# My polarisability exceeds the Unsöld upper bound. Can I still extract a mass and a confinement energy?

## Question

I have three values for a model semiconductor quantum dot with $N$ = 2 electrons in a harmonic well. They are made up for the exercise and rounded as data are. Here $Z=\sum_i z_i$ is the sum of the electron coordinates along the field.

| Quantity | Value | Relative standard error |
|---|---|---|
| Static polarisability, as $a=\alpha/e^2$ | 75.5 nm²/meV | $u_a$ = 2 % |
| Ground-state variance $s$ of $Z$ | 117 nm² | $u_s$ = 3 % |
| Lowest excitation energy $E_1$ that is dipole-allowed along the field (nonzero matrix element of $Z$) | 3.21 meV | $u_E$ = 1 % |

I want the effective mass $m$ and the confinement energy $\hbar\omega$. The Kirkwood lower bound and the Unsöld upper bound on $\alpha$ should both be equalities for an oscillator. But the upper bound is $2s/E_1$ = 72.9 nm²/meV, and my $a$ is larger. Where do the bounds come from, is the model ruled out, and how do the errors carry over to the parameters?

## Answer

The excess is smaller than one standard error, so your values are compatible with an oscillator, and a constrained fit gives both parameters.

### Three sums over one spectrum

Take $N$ nonrelativistic electrons of charge $-e$ and constant mass $m$, with a potential energy that depends on positions alone and no magnetic field. Let the ground state $\psi_0$ be nondegenerate apart from spin, and choose the origin so that $\langle Z\rangle=0$. A uniform field $F$ acting on the electrons adds $eFZ$ to the Hamiltonian $H$ and shifts the energy by $-\alpha F^2/2$ in second order.

Write $E_n$ for the excitation energies and $Z_n=\langle n|Z|0\rangle$, and let sums include any continuum. Perturbation theory, completeness and the Thomas–Reiche–Kuhn rule, which follows from $[Z,[H,Z]]=N\hbar^2/m$, give

$$a=2\sum_n\frac{|Z_n|^2}{E_n},\qquad s=\sum_n|Z_n|^2,\qquad \frac{N\hbar^2}{2m}=\sum_n E_n|Z_n|^2 .$$

The weights $p_n=|Z_n|^2/s$ add up to 1. Define the harmonic mean $\Delta$ by $1/\Delta=\sum_n p_n/E_n$ and the arithmetic mean by $\bar E=\sum_n p_nE_n$. Then

$$a=\frac{2s}{\Delta},\qquad \bar E=\frac{N\hbar^2}{2ms}. \tag{1}$$

The first relation is Unsöld's closure formula: one mean energy replaces all the denominators, and an estimate of $\Delta$ becomes an estimate of $\alpha$.

### The two bounds

No state of nonzero weight lies below $E_1$, so

$$\frac1{E_1}-\frac1\Delta=\sum_n p_n\left(\frac1{E_1}-\frac1{E_n}\right)\ge0 .$$

Symmetrising the product of the two sums gives the Cauchy–Schwarz inequality in the form

$$\frac{\bar E}{\Delta}-1=\frac12\sum_{n,k}p_np_k\frac{(E_n-E_k)^2}{E_nE_k}\ge0 .$$

Hence $E_1\le\Delta\le\bar E$, and by (1)

$$\boxed{\frac{4ms^2}{N\hbar^2}\le a\le\frac{2s}{E_1}} \tag{2}$$

Every term in the two sums is nonnegative, so each bound is an equality if and only if all the weight lies at one energy.

The left side is Kirkwood's bound. It also follows from the trial function $(1+\lambda Z)\psi_0$, whose energy shift to second order is $\lambda^2N\hbar^2/2m+2\lambda eFs$, with minimum $-2me^2s^2F^2/N\hbar^2$.

With oscillator strengths $f_n=2mE_n|Z_n|^2/\hbar^2$ and $S(k)=\sum_n f_nE_n^k$, we have $S(0)=N$, $S(-1)=2s$ and $S(-2)=\alpha$ in units with $\hbar=m=e=1$. Closure then reads $\alpha=S(-1)/\Delta$. For a spherical ground state $s=\langle(\sum_i\mathbf r_i)^2\rangle/3$, and (2) becomes

$$\frac{S(-1)^2}{S(0)}=\frac{4\langle(\sum_i\mathbf r_i)^2\rangle^2}{9N}\le\alpha\le\frac{S(-1)}{E_1}.$$

For hydrogen with a fixed nucleus, in atomic units, $s=1$ and $E_1=3/8$. The first-order wavefunction is $-F(1+r/2)z\psi_0$, so $\alpha=2\langle z^2(1+r/2)\rangle=9/2$. Both inequalities are strict there: $4<9/2<16/3$.

### Why the bounds meet in your dot

Let the confinement be $\tfrac12m\omega^2z_i^2$ plus a function of $x_i$ and $y_i$, and let the interaction depend on the differences $\mathbf r_i-\mathbf r_j$. Since

$$\sum_i z_i^2=\frac{Z^2}{N}+\sum_i\left(z_i-\frac ZN\right)^2,$$

the centre of mass $Z/N$ separates as an oscillator of mass $Nm$ and frequency $\omega$. In terms of its ladder operators, $Z=\sqrt{N\hbar/2m\omega}\,(c+c^\dagger)$. Thus $Z$ connects the ground state to a single level, whatever the strength of the interaction, and

$$a=\frac{N}{m\omega^2},\qquad s=\frac{N\hbar}{2m\omega},\qquad E_1=\hbar\omega . \tag{3}$$

These values make both sides of (2) equal to $a$. They contain $N$ and $m$ through the ratio $N/m$, so the electron number has to be known separately.

### Inverting the first two values

Solving (3) with $a$ and $s$ gives

$$\hbar\omega=\Delta=\frac{2s}{a},\qquad m=m_K\equiv\frac{N\hbar^2a}{4s^2}.$$

For the errors, put $(\xi_1,\xi_2,\xi_3)=(\ln a,\ln s,\ln E_1)$, each in a fixed unit. Take their errors as independent and Gaussian, with standard deviations $(u_1,u_2,u_3)=(u_a,u_s,u_E)$. I identify the standard deviation of a logarithm with the relative error, which holds to first order.

A product of powers with exponents $g_i$ has the logarithmic error $\sum_i g_i\,d\xi_i$, with variance $\sum_i g_i^2u_i^2$. Therefore:

- $\Delta$ = 3.10 meV, with relative error $\sqrt{u_a^2+u_s^2}$ = 3.6 %.
- $m_K/m_e$ = 0.210, where $m_e$ is the free-electron mass, with relative error $\sqrt{u_a^2+4u_s^2}$ = 6.3 %.

### Testing the model with the third value

Define

$$\delta=\ln\frac{\Delta}{E_1}=\ln\frac{2s}{aE_1},\qquad U^2=u_a^2+u_s^2+u_E^2 .$$

For error-free data, (2) requires $\delta\ge0$, and the oscillator requires $\delta=0$. The exponents in $\delta$ are $(b_1,b_2,b_3)=(-1,1,-1)$, so its standard error is $U$.

Your values give $\delta$ = −0.035 and $U$ = 0.037. The apparent violation amounts to 0.94 standard errors.

### Using all three values

Each positive triple with $\delta=0$ corresponds to one pair $(m,\omega)$. The least-squares fit therefore minimises $\chi^2=\sum_i(\hat\xi_i-\xi_i)^2/u_i^2$ subject to $\sum_i b_i(\hat\xi_i-\xi_i)=-\delta$. A Lagrange multiplier makes each correction proportional to $b_iu_i^2$, and the constraint fixes the factor:

$$\hat\xi_i=\xi_i-\frac{b_iu_i^2}{U^2}\,\delta,\qquad \chi^2_{\min}=\frac{\delta^2}{U^2}.$$

The adjusted values are $\hat a$ = 74.7 nm²/meV, $\hat s$ = 120 nm² and $\hat E_1$ = 3.20 meV. From (3), $\hbar\omega=\hat E_1$ and $m=N\hbar^2/(\hat a\hat E_1^2)$.

The error of a combination $\sum_i g_i\hat\xi_i$ is $\sum_i g_i\,d\xi_i-(K/U^2)\,d\delta$, where $K=\sum_i g_ib_iu_i^2$ is the covariance of $\sum_i g_i\xi_i$ with $\delta$. Squaring and averaging gives the variance

$$\sum_i g_i^2u_i^2-\frac{2K^2}{U^2}+\frac{K^2}{U^2}=\sum_i g_i^2u_i^2-\frac{K^2}{U^2}.$$

With $g=(0,0,1)$ for $\hbar\omega$ and $g=(-1,0,-2)$ for $m$,

$$u_\omega^2=u_E^2-\frac{u_E^4}{U^2},\qquad u_m^2=u_a^2+4u_E^2-\frac{(u_a^2+2u_E^2)^2}{U^2}.$$

The parameters of the model are then

- $\hbar\omega$ = **3.20 ± 0.03 meV**,
- $m/m_e$ = **0.199 ± 0.005**.

Including $E_1$ reduces the relative error of the mass from 6.3 % to 2.3 %.

### What remains without the harmonic premise

For a general potential and error-free data, (1) gives $m/m_K=\Delta/\bar E\le1$, so $m_K$ is an upper limit on the mass. To see whether a small $\delta$ forces $m$ close to that limit, put a weight $1-w$ at $E_1$ and a weight $w$ at $\rho E_1$, with $\rho>1$. Then

$$\delta=-\ln\left(1-w+\frac w\rho\right),\qquad \frac{m}{m_K}=\left[1+w(1-w)\frac{(\rho-1)^2}{\rho}\right]^{-1}.$$

Assumed values $w$ = 0.01 and $\rho$ = 20 give $\delta$ = 0.0095, which differs from zero by less than your $U$. Yet they put $m$ below $m_K$ by 15 %.

As $\rho\to\infty$ at fixed $w$, $\delta$ tends to $-\ln(1-w)$, which can be made as small as desired, while $m/m_K\to0$. With data of finite precision, the three sums therefore set no positive lower limit on $m$, and the two-sided error bar on the mass rests on the harmonic premise.

All the curves of $m/m_K$ against $\delta$ start from the oscillator value 1 at $\delta=0$, but they fall more steeply the higher the second level lies. Each belongs to the spectrum with two weights, with $\rho$ held fixed and $w$ increasing from zero. At the marked value $\delta=U$, only one standard error from the oscillator, $m/m_K$ is still 0.97 for $\rho=2$ but has dropped to 0.60 for $\rho$ = 20.

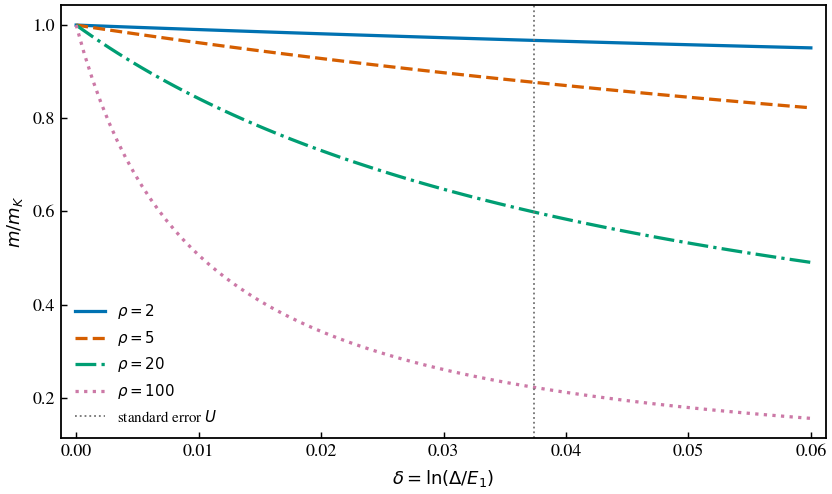

